# The Zinn-Justin quantisation condition, from the double well to the transmon

## Premises

**Student:** Perturbation theory about either minimum of a symmetric double well gives the same series, so it cannot separate the even level from the odd one. What equation does?

**Lecturer:** A condition on two series, which we shall construct. In dimensionless variables, take on the real line

$$H=-\frac g2\frac{d^2}{dx^2}+\frac{p(x)^2}{2g},\qquad p=x(1-x),$$

with a small coupling $g>0$. The wells lie at $x=0$ and $x=1$ and have unit frequency. The barrier top is at $x_m=\tfrac12$. With primes for $x$ derivatives, $H\psi=E\psi$ reads

$$\psi''=Q\psi,\qquad Q=\frac{p^2}{g^2}-\frac{2E}{g}. \tag{1}$$

We expand in $g$ with $E$ of order one, so the level number stays fixed as $g\to0$.

**Student:** If those series diverge, adding an exponentially small term to them means nothing.

**Lecturer:** That requires a summation premise. Give $g$ a small phase of sign $\sigma=\pm1$, and let the phase tend to zero at the end. We assume that the series below are then Borel summable, and that their sums satisfy the equations which the series satisfy term by term. The rest is derived order by order in $g$.

## Solutions in the barrier and in the well

**Lecturer:** In the barrier write $\psi=P^{-1/2}e^{\pm S}$ with $S'=P$. Substitution in (1) gives

$$P^2-\tfrac12\{S,x\}=Q,\qquad \{S,x\}=\frac{P''}{P}-\frac32\frac{P'^2}{P^2}, \tag{2}$$

where the braces denote the Schwarzian derivative. Matching powers of $g$ yields

$$P=\frac pg-\frac Ep+gP_1+g^2P_2+\dots,$$

$$P_1=-\frac{E^2}{2p^3}+\frac{p''}{4p^2}-\frac{3p'^2}{8p^3},\qquad P_2=\frac{EP_1}{p^2}+\frac E2\left(\frac{p'}{p^4}\right)'. \tag{3}$$

Each new term is built from earlier ones and divided by $2p$. By induction, each is a rational function, symmetric about $x_m$, whose poles lie at the zeros of $p$. Each term after the first falls at least as fast as $x^{-2}$ at infinity.

**Student:** Those poles sit in the wells, where the particle is. You cannot impose a boundary condition through them.

**Lecturer:** So near $x=0$ we map the problem onto an oscillator. Weber's equation,

$$\frac{d^2D}{dz^2}=\left(\frac{z^2}{4}-B\right)D,$$

has the parabolic cylinder functions $D_{B-1/2}(\pm z)$ as solutions. Leave $B$ free and put $\psi=(z')^{-1/2}D(z(x))$, with $z=\sqrt{2/g}\,u(x)$. Then (1) holds if

$$u^2u'^2-2gBu'^2-\frac{g^2}{2}\{u,x\}=p^2-2gE. \tag{4}$$

Insert $u=\sum_k g^ku_k$ and $E=\sum_k g^ke_k(B)$. The lowest order is $u_0u_0'=p$, so $u_0^2=2\int_0^xp\,dx$, and we choose $u_0\simeq x$ near the origin. At order $g^k$,

$$2p\,(u_0u_k)'=R_k-2e_{k-1},$$

where $R_k$ is built from lower orders and is analytic at $x=0$.

**Student:** You are about to divide by $p$ again.

**Lecturer:** Yes, but the choice $e_{k-1}=R_k(0)/2$ cancels its zero. Integrating from $0$ makes $u_0u_k$ vanish there, so $u_k$ is analytic too. Regularity in the well therefore fixes both $u$ and $E(B,g)$, with coefficients polynomial in $B$.

At first order $R_1=2Bu_0'^2$. Hence $e_0=B$ and $(u_0u_1)'=B(u_0'/u_0-1/p)$, which integrates to

$$u_0u_1=B\ln\frac{u_0}{r},\qquad \frac{r'}{r}=\frac1p, \tag{5}$$

with $r\simeq x$ near the origin. For the double well $r=x/(1-x)$.

## The quantisation condition

**Lecturer:** The solution that decays as $x\to-\infty$ contains $D_{B-1/2}(-z)$. In the barrier $z$ is large and has a small phase of sign $-\sigma$. The asymptotic connection formula for parabolic cylinder functions then gives

$$D_{B-1/2}(z)\sim z^{B-1/2}e^{-z^2/4},$$

$$D_{B-1/2}(-z)\sim a\,z^{B-1/2}e^{-z^2/4}+b\,z^{-B-1/2}e^{z^2/4},$$

$$a=e^{i\sigma\pi(B-1/2)},\qquad b=\frac{\sqrt{2\pi}}{\Gamma(\frac12-B)}.$$

Each exponential carries a series $1+O(z^{-2})$. The two series solutions have the barrier form $(2\,dW/dz)^{-1/2}e^{\mp W}$, with

$$W(z)=\frac{z^2}{4}-B\ln z+O(z^{-2}).$$

Therefore

$$\psi\propto P^{-1/2}\left(a\,e^{-S}+b\,e^{S}\right),\qquad S=W(z(x)). \tag{6}$$

**Student:** Why is that the same $P$ as before?

**Lecturer:** Because $S'$ solves (2) and starts with $p/g$, and the recursion from that start is unique. What we have gained is the integration constant of $S$. Inserting (5) in $W$, the terms in $\ln u_0$ cancel:

$$S=\frac1g\int_0^xp\,dx-B\ln r-\frac B2\ln\frac2g+O(g). \tag{7}$$

At the barrier top the integral is $\tfrac1{12}$ and $r=1$. Write $S_m=S(x_m)$ and define $A(B,g)$ by

$$2S_m=\frac A2-B\ln\frac2g,\qquad\text{so that}\qquad A=\frac1{3g}+O(g). \tag{8}$$

**Student:** I would now discard the growing term. That means $b=0$, so $B=N+\tfrac12$ with $N=0,1,2,\dots$

**Lecturer:** That reproduces perturbation theory, but the growing term is the tail of the wave function in the other well. The condition to impose is parity, $\varepsilon=\pm1$ about $x_m$. An even state has $\psi'(x_m)=0$ and an odd state has $\psi(x_m)=0$. Since $P'(x_m)=0$ by symmetry, (6) turns both into

$$a\,e^{-S_m}=\varepsilon\,b\,e^{S_m}.$$

Now use $a=-i\sigma e^{i\sigma\pi B}$ and (8), and fix the branch by

$$\lambda=\ln\left(-\frac2g\right)=\ln\frac2g+i\sigma\pi .$$

The result is the Zinn-Justin condition,

$$\boxed{\frac{1}{\sqrt{2\pi}}\,\Gamma\!\left(\tfrac12-B\right)\left(-\frac2g\right)^{B}e^{-A/2}=i\sigma\varepsilon .} \tag{9}$$

## The series for B

**Student:** It is empty until I know $B$ and $A$, and solving (4) to high order looks laborious.

**Lecturer:** For $B$ a residue suffices. Order by order, $W(z(x))$ is a Laurent series in $x$ plus $-B\ln x$. Its derivative is $P$, so

$$B=-\operatorname{Res}P,$$

with residues taken at $x=0$. Total derivatives have no residue. Integrating by parts in (3), we may thus replace $P_1$ and $P_2$ by simpler terms:

$$B=\operatorname{Res}\left[\frac Ep+g\,\frac{4E^2-p'^2}{8p^3}+g^2\,\frac{4E^3-5Ep'^2}{8p^5}+\dots\right]. \tag{10}$$

For $p=x(1-x)$ we have $p'^2=1-4p$, and the binomial series gives $\operatorname{Res}p^{-k}=\binom{2k-2}{k-1}$. Hence

$$B=E+g\left(3E^2+\tfrac14\right)+g^2\left(35E^3+\tfrac{25}{4}E\right)+O(g^3).$$

Inverting,

$$E=B-g\left(3B^2+\tfrac14\right)-g^2\left(17B^3+\tfrac{19}{4}B\right)+O(g^3). \tag{11}$$

## A follows from B

**Student:** But $A$ involves the whole barrier. An expansion at the bottom of one well cannot determine it.

**Lecturer:** The terms of $P$ are rational, so the residue theorem ties the wells to infinity. Treat $B$ and $g$ as the independent variables, and define

$$T=S-S_m=\int_{x_m}^xP\,dx,\qquad \eta=\frac{\partial_gT}{P}.$$

The residues of $P$ are $-B$ at $x=0$ and, by symmetry, $+B$ at $x=1$. At fixed $B$, therefore, $\partial_gP$ has no residues and $\partial_gT$ contains no logarithm. So $\eta$ is rational at each order. It is odd about $x_m$, which makes its residues at the two wells equal. We compute that residue twice.

First work locally. The function $W$ contains $g$ through $z$ alone, so

$$\frac{\partial_gS}{P}=\frac{\partial_gz}{z'}.$$

This is analytic at $x=0$, because the $u_k$ are analytic and $u_0'(0)=1$. What remains is

$$\operatorname{Res}\eta=-\partial_gS_m\,\operatorname{Res}\frac1P .$$

**Student:** You have traded one unknown for another.

**Lecturer:** Equation (2) supplies the new one. Differentiate it with respect to $E$ at fixed $g$, and write $\chi=\partial_EP/P$. The Schwarzian changes by $P(\chi'/P)'$, so

$$\partial_EP=-\frac{1}{gP}+\frac14\left(\frac{\chi'}{P}\right)'.$$

The last term has no residue. Thus $\operatorname{Res}(1/P)=g\,\partial_EB$, and

$$\operatorname{Res}\eta=-\frac{g\,\partial_gS_m}{\partial_BE}. \tag{12}$$

Now go to infinity. With $y=x-\tfrac12$ we have $p=\tfrac14-y^2$. The later terms of $P$ are $O(y^{-2})$, and $\partial_gT$ is odd in $y$, so it has no constant term. Consequently

$$\partial_gT=\frac{1}{g^2}\left(\frac{y^3}{3}-\frac y4\right)+O(y^{-1}),\qquad \frac1P=\frac gp\left[1+O(y^{-4})\right],$$

$$\eta=\frac1g\left(-\frac y3+\frac1{6y}\right)+O(y^{-3}).$$

The coefficient of $1/y$ is the sum of the two equal residues, so $\operatorname{Res}\eta=1/(12g)$.

**Student:** At leading order, you mean.

**Lecturer:** At every order, since all higher terms fall into the $O(y^{-3})$ remainder. Comparison with (12) gives $\partial_BE=-12g^2\partial_gS_m$. By (8), $4\partial_gS_m=\partial_gA+2B/g$, and therefore

$$\boxed{\left.\frac{\partial E}{\partial B}\right|_g=-3g\left(2B+g\left.\frac{\partial A}{\partial g}\right|_B\right).} \tag{13}$$

**Student:** A derivative leaves an integration constant, and here that could be any function of $B$.

**Lecturer:** It would be the $g^0$ term of $A$, which (8) shows to be zero. Write $A=1/(3g)+\sum_{k\ge1}g^kA_k(B)$. Then (13) gives

$$A_k=-\frac{1}{3k}\frac{de_{k+1}}{dB}.$$

From (11), $A_1=17B^2+\tfrac{19}{12}$. Since $B=E+O(g)$,

$$A=\frac1{3g}+g\left(17E^2+\tfrac{19}{12}\right)+O(g^2).$$

## The transseries

**Student:** I still see no energy levels, just a transcendental equation.

**Lecturer:** Since $e^{-A/2}$ is exponentially small, (9) forces the gamma function close to a pole. Put $B=N+\tfrac12+\delta$. The reflection formula gives

$$\frac{1}{\Gamma(-N-\delta)}=(-1)^{N+1}\,\Gamma(N+1+\delta)\,\frac{\sin\pi\delta}{\pi},$$

while $(-2/g)^{N+1/2}=i\sigma(-1)^N(2/g)^{N+1/2}$. Then (9) becomes

$$\delta=-\varepsilon\,\xi\,e^{\lambda\delta}F(\delta),\qquad \xi=\frac{(2/g)^{N+1/2}}{\sqrt{2\pi}\,N!}\,e^{-1/(6g)},$$

$$F(\delta)=\frac{\pi\delta}{\sin\pi\delta}\,\frac{N!}{\Gamma(N+1+\delta)}\,\exp\left[-\frac12\left(A-\frac1{3g}\right)\right].$$

Here $F$ is a power series in $\delta$ and $g$ that starts with $1$ and is free of $\lambda$. The Lagrange inversion theorem applies and gives

$$E_{N,\varepsilon}=E\!\left(N+\tfrac12,g\right)+\sum_{n\ge1}\frac{(-\varepsilon\xi)^n}{n!}\left[\frac{d^{n-1}}{d\delta^{n-1}}\left(\partial_BE\;F^ne^{n\lambda\delta}\right)\right]_{\delta=0}.$$

A power of $\lambda$ appears when a derivative acts on $e^{n\lambda\delta}$, and there are $n-1$ derivatives. Hence

$$\boxed{E_{N,\varepsilon}=E\!\left(N+\tfrac12,g\right)+\sum_{n\ge1}\sum_{l=0}^{n-1}\sum_{m\ge0}c_{nlm}\,(-\varepsilon\xi)^n\ln^l\!\left(-\frac2g\right)g^m ,} \tag{14}$$

with real coefficients that depend on $N$. The bound $l\le n-1$ is reached, because $c_{n,n-1,0}=n^{n-1}/n!$.

For $N=0$ we have $\xi=e^{-1/(6g)}/\sqrt{\pi g}$ and $F=\Gamma(1-\delta)[1+O(g)]$. At $\delta=0$, to first order in $g$, $F=1-\tfrac{35}{12}g$ and $\partial_BE=1-3g$. With Euler's constant $\gamma$,

$$E_{0,\varepsilon}=\left(\tfrac12-g-\tfrac92g^2+\dots\right)-\varepsilon\xi\left(1-\tfrac{71}{12}g+\dots\right)+\xi^2\left[\lambda+\gamma+O(g\lambda)\right]+\dots$$

The even level lies lower, and the splitting is $2\xi$ at leading order.

**Student:** That cannot be right. The logarithm has an imaginary part, whose sign you chose arbitrarily, and $H$ is self-adjoint.

**Lecturer:** The same choice $\sigma$ enters the Borel sum of the first bracket. Average the two parities, which removes the odd powers of $\xi$. The average is real, so under our premise that Borel sum has the imaginary part

$$-\sigma\pi\xi^2=-\frac{\sigma}{g}\,e^{-1/(3g)}$$

at leading order. It cancels the imaginary part of $\xi^2\lambda$ for either sign of $\sigma$.

## The cosine potential

**Student:** A transmon has a periodic potential and no pair of wells. How much of this survives?

**Lecturer:** Everything that did not use the particular $p$ or the parity condition. Take the model

$$H_{\rm t}=4E_C\left(-i\frac{d}{dx}-n_g\right)^2-E_J\cos x$$

on $2\pi$-periodic functions. Here $x$ is the phase across the junction, $E_C$ the charging energy, $E_J$ the Josephson energy and $n_g$ the offset charge in Cooper pairs. Factor $e^{in_gx}$ out of the wave function, and write the eigenvalue as $\hbar\omega E-E_J$. This gives (1) with

$$p=2\sin\frac x2,\qquad g=\sqrt{\frac{8E_C}{E_J}},\qquad \hbar\omega=\sqrt{8E_JE_C},$$

and with the boundary condition $\psi(x+2\pi)=e^{-2\pi in_g}\psi(x)$. We keep the same summation premise.

Now $x_m=\pi$, $\int_0^\pi p\,dx=4$ and $r=4\tan(x/4)$. Equation (7) leads us to define $A$ for this potential by

$$2S_m=\frac A2-B\ln\frac{32}{g},\qquad A=\frac{16}{g}+O(g).$$

In (10) use $p'^2=1-p^2/4$. The residues of $p^{-1}$, $p^{-3}$ and $p^{-5}$ are $1$, $\tfrac18$ and $\tfrac3{128}$, so

$$B=E+\frac g{16}\left(E^2+\tfrac14\right)+\left(\frac g{16}\right)^2\left(3E^3+\tfrac54E\right)+O(g^3),$$

$$E=B-\frac g{16}\left(B^2+\tfrac14\right)-\left(\frac g{16}\right)^2\left(B^3+\tfrac34B\right)+O(g^3). \tag{15}$$

**Student:** Your proof of (13) used rational functions, and these are trigonometric.

**Lecturer:** The local result (12) is unchanged, so we redo the global step. After the first, the terms of $P$ are sums of odd negative powers of $p$. Each such power integrates to $\cos(x/2)$ times a polynomial in $p^{-2}$, plus a logarithm proportional to its residue. The logarithms again drop out of $\partial_gT$.

Thus $\eta$ is $2\pi$-periodic with one pole per period. It equals $(2/g)\cot(x/2)$ plus terms that vanish as $\operatorname{Im}x\to\pm\infty$. Integrate round a vertical strip one period wide. The sides cancel and the vanishing terms contribute nothing at the ends, so $\operatorname{Res}\eta=4/g$. Then (12) gives

$$\frac{\partial E}{\partial B}=-\frac g{16}\left(2B+g\frac{\partial A}{\partial g}\right),$$

and with (15),

$$A=\frac{16}{g}+\frac{3g}{16}\left(B^2+\tfrac14\right)+O(g^2). \tag{16}$$

**Student:** And what replaces parity about the barrier top?

**Lecturer:** The boundary condition with $n_g$. The potential is even about $x=0$, so $u$ is odd, and $D_{B-1/2}(-z)\pm D_{B-1/2}(z)$ give an even and an odd solution. In the barrier they are

$$\psi_{\rm e,o}\propto P^{-1/2}\left[(a\pm1)e^{-S}+b\,e^{S}\right].$$

Impose the boundary condition on a combination of them, and on its derivative, between $x=-\pi$ and $x=\pi$. The determinant of the two equations vanishes when

$$\cos2\pi n_g=\left.\frac{\psi_{\rm e}\psi_{\rm o}'+\psi_{\rm e}'\psi_{\rm o}}{\psi_{\rm e}\psi_{\rm o}'-\psi_{\rm e}'\psi_{\rm o}}\right|_{x=\pi}=\frac b2\,e^{2S_m}+\frac{1-a^2}{2b}\,e^{-2S_m}.$$

By the reflection formula, $(1-a^2)/b=\sqrt{2\pi}\,e^{i\sigma\pi B}/\Gamma(\tfrac12+B)$. The analogue of (9) is therefore

$$\frac{(32/g)^{-B}e^{A/2}}{\Gamma(\frac12-B)}+\frac{(-32/g)^{B}e^{-A/2}}{\Gamma(\frac12+B)}=\sqrt{\frac2\pi}\,\cos2\pi n_g . \tag{17}$$

Put $B=N+\tfrac12+\delta$ again. The second term first affects $\delta$ at order $e^{-A}$, so to first order in $e^{-A/2}$,

$$\delta=\frac{(-1)^{N+1}}{N!}\sqrt{\frac2\pi}\left(\frac{32}{g}\right)^{N+1/2}e^{-A/2}\cos2\pi n_g .$$

The level shifts by $\hbar\omega\,\delta\,\partial_BE$. Define the charge dispersion $\Delta_N$ as the energy of level $N$ at $n_g=\tfrac12$ minus its energy at $n_g=0$. For fixed $N$ and small $g$, to first order in the exponential,

$$\Delta_N=(-1)^N\,\frac{2\hbar\omega}{N!}\sqrt{\frac2\pi}\left[\left(\frac{32}{g}\right)^{B}e^{-A/2}\,\frac{\partial E}{\partial B}\right]_{B=N+1/2}. \tag{18}$$

## Numerical illustration

**Student:** You obtained the correction to $A$ without a tunnelling integral. I want it checked by a method that uses none of these series.

**Lecturer:** Take a model transmon with the assumed parameters $E_C/h=$ 0.25 GHz and $E_J/h=$ 12.5 GHz, where $h$ is Planck's constant. Then $g=$ 0.400 and $\omega/2\pi=$ 5 GHz.

For the check, diagonalise $H_{\rm t}$ in the charge states $e^{ijx}$ with integer $|j|\le20$. The diagonal elements are $4E_C(j-n_g)^2$, and neighbouring states are coupled by $-E_J/2$.

The table lists $\Delta_N/h$ in kHz. The leading form is (18) with $A=16/g$ and $\partial_BE=1$. The corrected form uses (15) and (16) as far as they are written.

| $N$ | Leading form | Corrected form | Diagonalisation |
|---|---|---|---|
| 0 | 0.1471 | 0.1406 | 0.1405 |
| 1 | −11.77 | −9.861 | −9.767 |
| 2 | 470.7 | 318.3 | 305.8 |

**Student:** The signs alternate as (18) says. But the leading form is too large in magnitude by 4.7%, 20% and 54%.

**Lecturer:** With the corrections, those deviations fall to 0.10%, 0.96% and 4.1%. Both correcting factors, $\partial_BE$ and the order-$g$ term of $A$, came from the perturbation series (15) of a single well.

Their product falls from one as $g$ grows, and faster for higher levels, as you see in the plot of the corrected $\Delta_N$ divided by the leading form for $N=0,1,2$. The points are the diagonalisation results at $g=$ 0.400, divided by the same leading form. They lie close to the curves, so the two factors account for most of the leading form's error, with the largest remainder at $N=2$.

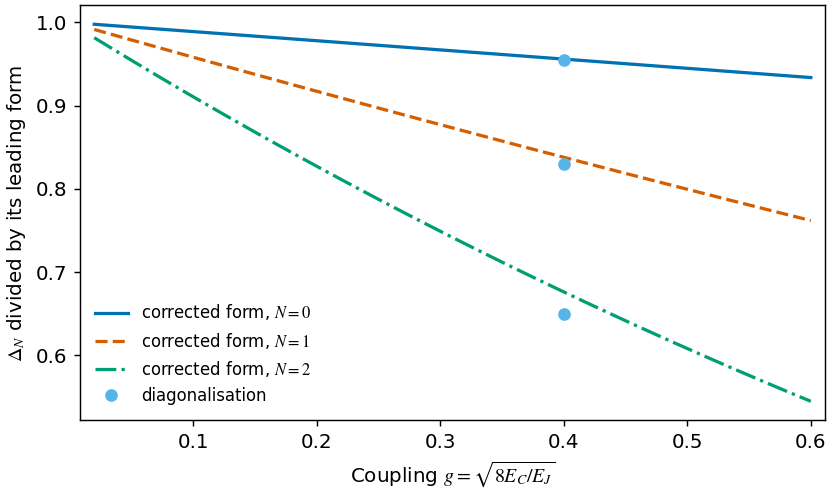

